# Time step and event gain of rejection-free kinetic Monte Carlo growth

## Statement

**Premises.** A growing film is described by a state $x$ from a countable set. It changes through instantaneous events, such as the deposition or the hop of an atom, taken from a catalogue of $M$ candidates, with $M$ the same in every state. In a short time $dt$, candidate $j$ occurs with probability $k_j(x)\,dt$, independently of the other candidates and of the past. The rates are constant between events, a blocked candidate has rate zero, and a fixed ceiling satisfies $k_j(x)\le k_{\max}$ for all $j$ and $x$. The total event rate and the trial rate are

$$R(x)=\sum_{j=1}^{M}k_j(x)>0,\qquad \Lambda=Mk_{\max}.$$

**The two schemes.** A *rejection-free step* draws two independent numbers $u_1,u_2$, uniform on $(0,1]$. It executes the first candidate $j$ for which $k_1+\dots+k_j\ge u_2R$ and advances the clock by

$$\tau=-\frac{\ln u_1}{R}.\tag{1}$$

A *trial* of the rejection scheme picks one of the $M$ candidates with equal probability and accepts it with probability $k_j/k_{\max}$. Every trial, accepted or not, advances the clock by an independent exponential time of mean $1/\Lambda$. The *event gain* is defined as the mean number of trials per accepted event, that is, the number of trials that one rejection-free step replaces.

**Result 1: time step.** The waiting time in a state is exponential,

$$f(\tau)=Re^{-R\tau},\tag{2}$$

with mean $1/R$ and variance $1/R^2$. The event that ends it is $j$ with probability $k_j/R$, independently of $\tau$. Both schemes generate this process.

**Result 2: gain in one state.** The number of trials up to and including the accepted one is geometrically distributed, with mean

$$g(x)=\frac{Mk_{\max}}{R(x)}\ge1.\tag{3}$$

**Result 3: gain over a run.** Let the process be irreducible and have a stationary distribution $p(x)$, and write $\langle R\rangle=\sum_x p(x)R(x)$ for the time average. In a long run the time per event and the trials per event tend to

$$\bar\tau=\frac{1}{\langle R\rangle},\qquad G=\frac{Mk_{\max}}{\langle R\rangle}.\tag{4}$$

The time average $\langle g\rangle$ of the gain in one state is at least as large as $G$.

**Smallest growth model.** Two columns are the fewest for which one can shadow the other and an atom can hop between them. In the two-column model solved below, the gain in the flat state grows without bound with the hop rate, whereas $G$ stays below 8 and tends to 8 for fast hopping.

## Proof of the general results

### Waiting time

Let $S(t)$ be the probability that no event has occurred a time $t$ after the state was entered. The premises give $dS/dt=-RS$ with $S(0)=1$, so $S=e^{-Rt}$. The probability that the first event falls in $dt$ and is of type $j$ is

$$S(t)\,k_j\,dt=\frac{k_j}{R}\,Re^{-Rt}\,dt.$$

The right side is a function of $j$ times a function of $t$, which proves the independence and Eq. (2). The first two moments of Eq. (2) are $1/R$ and $2/R^2$, so the variance is $1/R^2$.

In Eq. (1), $\tau>t$ is equivalent to $u_1<e^{-Rt}$, which has probability $S(t)$. The selection rule assigns to candidate $j$ an interval of $u_2$ of length $k_j/R$. The rejection-free step therefore has the required joint distribution.

### Number of trials

A trial executes candidate $j$ with probability $(1/M)(k_j/k_{\max})=k_j/\Lambda$. Summing over $j$ gives the acceptance probability $q=R/\Lambda\le1$, and an accepted event is $j$ with probability $k_j/R$. A rejection leaves the state unchanged, so the first acceptance comes at trial $N$ with probability

$$P_N=q(1-q)^{N-1},\qquad \sum_{N=1}^{\infty}NP_N=\frac1q=\frac{\Lambda}{R}.$$

This is Eq. (3). The sum of $N$ exponential clock increments has the density $\Lambda^Nt^{N-1}e^{-\Lambda t}/(N-1)!$. Averaging over $N$ gives

$$\sum_{N=1}^{\infty}P_N\,\frac{\Lambda^Nt^{N-1}}{(N-1)!}\,e^{-\Lambda t}=q\Lambda\,e^{-\Lambda t}e^{(1-q)\Lambda t}=Re^{-Rt}.$$

The rejection scheme thus reproduces Eq. (2) for any admissible ceiling.

### Long runs

By the ergodic theorem for irreducible Markov processes with a stationary distribution, a long run of duration $t$ spends the fraction $p(x)$ of its time in state $x$. To leading order in $t$ it contains $\langle R\rangle t$ events. Trials occur at the rate $\Lambda$ in every state and number $\Lambda t$. The ratios of these quantities give Eq. (4).

The fraction of events that start from $x$ is $p(x)R(x)/\langle R\rangle$, so $G$ is the average of $g$ over events. Its average over time is $\langle g\rangle=\Lambda\langle1/R\rangle$. The Cauchy–Schwarz inequality $\langle R\rangle\langle1/R\rangle\ge1$ then gives $\langle g\rangle\ge G$.

## The two-column model

### States and rates

Two lattice sites carry columns of atoms without vacancies or overhangs. The state is their height difference $n=0,1,2,\dots$ in atomic layers. In the flat state, $n=0$, each column receives atoms at the rate $F$.

Glancing incidence is represented by a shadowing fraction $s$, with $0<s<1$, taken to be the same for all stepped states $n\ge1$. The higher and the lower column then receive atoms at the rates

$$a=F(1+s),\qquad b=F(1-s).$$

The top atom of a column hops onto the other column at the rate $k>0$, unless the hop would raise it, in which case the rate is zero. The catalogue has $M=4$ entries, with the labels "higher" and "lower" assigned arbitrarily at $n=0$.

| Candidate | Rate at $n=0$ | Rate at $n\ge1$ | New state for $n\ge1$ |
|---|---|---|---|
| Deposition on the higher column | $F$ | $a$ | $n+1$ |
| Deposition on the lower column | $F$ | $b$ | $n-1$ |
| Hop from the higher column | $0$ | $k$ | $\lvert n-2\rvert$ |
| Hop from the lower column | $0$ | $0$ | blocked |

Either deposition takes $n=0$ to $n=1$. A hop at $n=1$ exchanges the roles of the columns and leaves $n$ unchanged; it counts as an event. The ceiling is chosen as the smallest admissible one, $k_{\max}=\max(k,a)$, so $\Lambda=4k_{\max}$.

Adding the rates gives $R_0=2F$ in the flat state and $R_1=2F+k$ in every stepped state. Averaging the four acceptance probabilities gives $2F/\Lambda$ and $(2F+k)/\Lambda$, whose reciprocals are the gains

$$g_0=\frac{2k_{\max}}{F},\qquad g_1=\frac{4k_{\max}}{2F+k}.\tag{5}$$

For $n\ge2$ the height difference drifts at the mean rate $a-b-2k=2(sF-k)$. The sign of $k-sF$ therefore separates two regimes.

### Direct count for $k>sF$

Divide a run into cycles, each starting on arrival at $n=0$. A cycle consists of one deposition on the flat surface, followed by the events that lead back to it. Let $m_n$ be the mean number of events needed to reach the flat state from $n$. Conditioning on the first event gives $m_0=0$ and

$$R_1m_n=R_1+a\,m_{n+1}+b\,m_{n-1}+k\,m_{\lvert n-2\rvert},\qquad n\ge1.\tag{6}$$

With the convention $m_{-1}=m_1$, the last term can be written $k\,m_{n-2}$ for all $n\ge1$. A particular solution is then $nR_1/[2(k-sF)]$. Homogeneous solutions $y^n$ obey

$$(y-1)\left[ay^2-(b+k)y-k\right]=0.$$

Define the rate $w$ as the positive root of

$$w^2+(b+k)w-ak=0,\qquad w=\tfrac12\left[\sqrt{(b+k)^2+4ak}-(b+k)\right].\tag{7}$$

The quadratic in $w$ is negative at zero, and it takes the positive values $a(a+b)$ at $w=a$ and $2k(k-sF)$ at $w=k$. Hence $w<a$ and $w<k$. The three roots for $y$ are $1$, $-w/a$ and $k/w>1$.

By Wald's identity, the descent from $n$ to 1 or 0 takes on average at most $nR_1/[2(k-sF)]$ events, and each event at $n=1$ ends the cycle with probability $b/R_1$. So $m_n$ is finite and grows at most linearly, which excludes the root $k/w$. The conditions $m_0=0$ and $m_{-1}=m_1$ fix the remaining constants:

$$m_n=\frac{R_1}{2(k-sF)}\left[n-\frac{2y(1-y^n)}{1-y^2}\right],\qquad y=-\frac wa.$$

Equation (7) is equivalent to $(a+w)(w-sF)=(a-w)(k-sF)$. This shows that $w>sF$ and reduces the case $n=1$ to

$$m_1=\frac{R_1}{2(k-sF)}\,\frac{a+w}{a-w}=\frac{R_1}{2(w-sF)}.$$

On average a cycle contains $1+m_1$ events, takes $g_0+m_1g_1$ trials and lasts $1/R_0+m_1/R_1$. The cycles are independent and identically distributed, so the renewal–reward theorem gives

$$\bar\tau=\frac{1/R_0+m_1/R_1}{1+m_1}=\frac{w+b}{F\,[2(w+b)+k]},\qquad G=\frac{g_0+m_1g_1}{1+m_1}=\Lambda\bar\tau.\tag{8}$$

### Comparison with the general statement

Result 3 requires the stationary probabilities $p_n$. The probability flows across the boundary between $n$ and $n+1$ must balance:

$$2Fp_0=b\,p_1+k\,p_2,\qquad a\,p_n=(b+k)\,p_{n+1}+k\,p_{n+2}\quad(n\ge1).$$

By Eq. (7), the second relation is solved by $p_n=p_1z^{n-1}$ with $z=w/k<1$. The first becomes $2Fp_0=(b+w)p_1$. Normalisation, $p_0+p_1/(1-z)=1$, together with the identity $(b+w)(1-z)=2(w-sF)$, yields

$$p_0=\frac{w-sF}{w+b},\qquad \langle R\rangle=2F+k(1-p_0)=2F+\frac{kF}{w+b}.\tag{9}$$

The reciprocal of this $\langle R\rangle$ is the $\bar\tau$ of Eq. (8). The direct count thus agrees with both parts of Eq. (4). The time average $\langle g\rangle=p_0g_0+(1-p_0)g_1$ exceeds $G$ by the factor

$$\frac{\langle g\rangle}{G}=1+p_0(1-p_0)\frac{k^2}{R_0R_1}.\tag{10}$$

Since $w<a$, we have $w+b<2F$ and therefore $\langle R\rangle>2F+k/2$. For $k\ge a$ this gives $G<8$. For $k<a$ the gain in every state is at most $2a/F<4$.

As $k\to\infty$, Eq. (7) gives $a-w=w(w+b)/k\to0$, so $p_0\to1/2$ and $G\to8$. In this limit one candidate out of four runs at the ceiling for half of the time, while $g_0=2k/F$ diverges.

### Runaway column for $k<sF$

For $n\ge2$ the steps of $n$ are independent and identically distributed, now with a positive mean. Such a walk has a nonzero probability of never falling below its starting point, so the flat state is visited a finite number of times. One column outgrows the other at the mean rate $2(sF-k)$, and no stationary distribution exists. Results 1 and 2, applied to the stepped states with $k_{\max}=a$, give the long-run values

$$\bar\tau=\frac{1}{2F+k},\qquad G=g_1=\frac{4a}{2F+k}.\tag{11}$$

As $k$ decreases to $sF$, Eqs. (7) and (9) give $w\to sF$ and $p_0\to0$, so Eq. (8) joins Eq. (11) continuously.

## Numbers for glancing-angle growth

Let the columns stand for Ti deposited at glancing incidence at $T$ = 300 K. The hop rate is taken as $k=\nu e^{-E/k_BT}$, with $k_B$ the Boltzmann constant. The assumed parameters are the attempt frequency $\nu$ = 10¹³ s⁻¹, the deposition rate $F$ = 1 s⁻¹ per site, the shadowing fraction $s$ = 0.8 and the four barriers $E$ in the table. All results belong to this model and are not properties of titanium.

The regimes meet at the barrier $E_c=k_BT\ln[\nu/(sF)]$ = 0.780 eV. The first three rows lie below it and follow from Eqs. (5) and (7)–(9). The last row lies above it and follows from Eqs. (5) and (11), with $p_0$ read as the long-run fraction of time spent flat.

| $E$ (eV) | $k$ (s⁻¹) | $p_0$ | $g_0$ | $g_1$ | $\bar\tau$ (ms) | $G$ |
|---|---|---|---|---|---|---|
| 0.60 | 833 | 0.499 | 1670 | 3.99 | 2.39 | 7.94 |
| 0.70 | 17.4 | 0.453 | 34.8 | 3.59 | 86.9 | 6.04 |
| 0.75 | 2.52 | 0.268 | 5.03 | 2.23 | 260 | 2.62 |
| 0.80 | 0.364 | 0 | 3.60 | 3.05 | 423 | 3.05 |

**One step.** For $E$ = 0.70 eV, a stepped state has $R_1$ = 19.4 s⁻¹ and a mean waiting time of 51.5 ms. The cumulative selection thresholds are $a/R_1$ = 0.0928, $(a+b)/R_1$ = 0.103 and 1. The draws $u_1$ = 0.25 and $u_2$ = 0.60 advance the clock by 71.5 ms and select the hop. The rejection scheme needs on average 3.59 trials for an event from this state.

**Time average and event average.** For $E$ = 0.60 eV, the flat state occupies 49.9 % of the time but starts 0.238 % of the events. The time average $\langle g\rangle$ is accordingly 833, which by Eq. (10) is 105 times the gain $G$ = 7.94 obtained over a run.

The event gain is plotted against the barrier $E$ for the flat state, the stepped states, the time average and a whole run, at fixed $T$ = 300 K, $\nu$ = 10¹³ s⁻¹, $F$ = 1 s⁻¹ and $s$ = 0.8. As the barrier is lowered, $g_0$ and $\langle g\rangle$ grow with the hop rate, whereas $G$ levels off at 8; above $E_c$ = 0.780 eV one column runs away, and both $G$ and $\langle g\rangle$ coincide with $g_1$. The kink at 0.759 eV marks $k=a$, where the ceiling $k_{\max}$ passes from the hop rate to the deposition rate on the higher column.

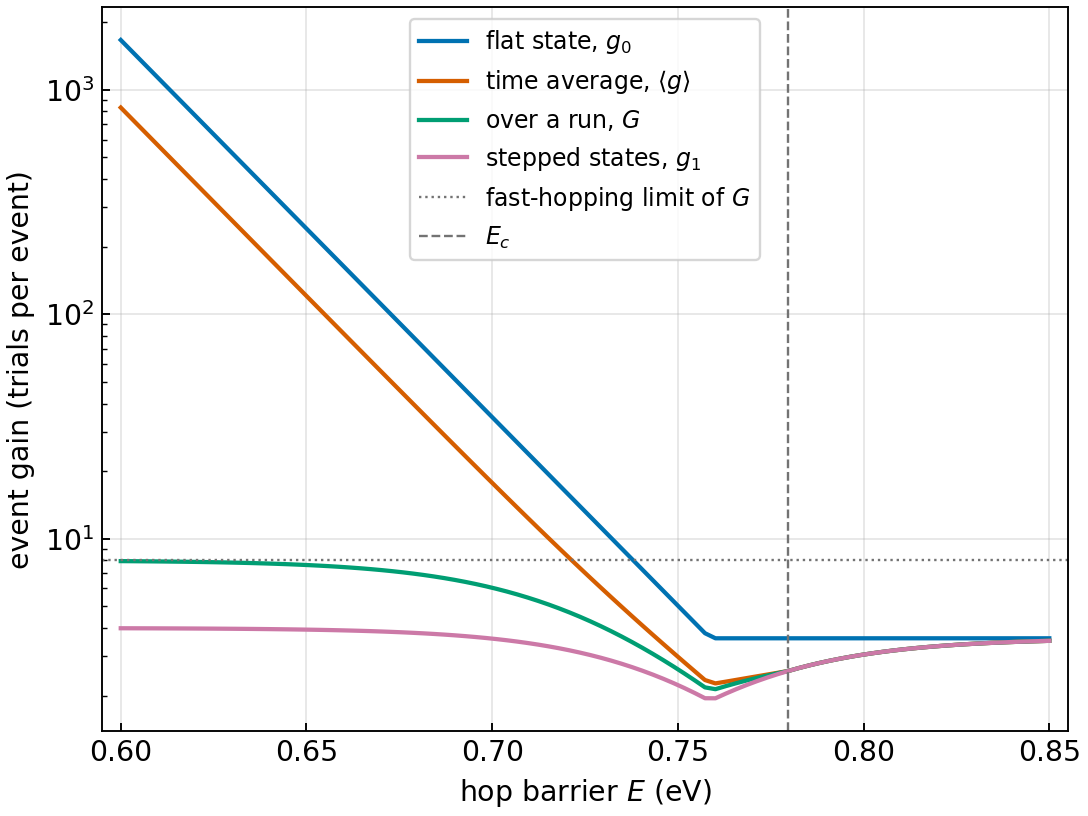

**Steps per deposited atom.** Atoms arrive at the total rate $2F$ in every state, so the rejection-free scheme takes $1/(2F\bar\tau)$ steps per atom. This is 210 in the first row. It is 1.18 in the last row, where shadowing separates the column tops by 0.873 layers per second.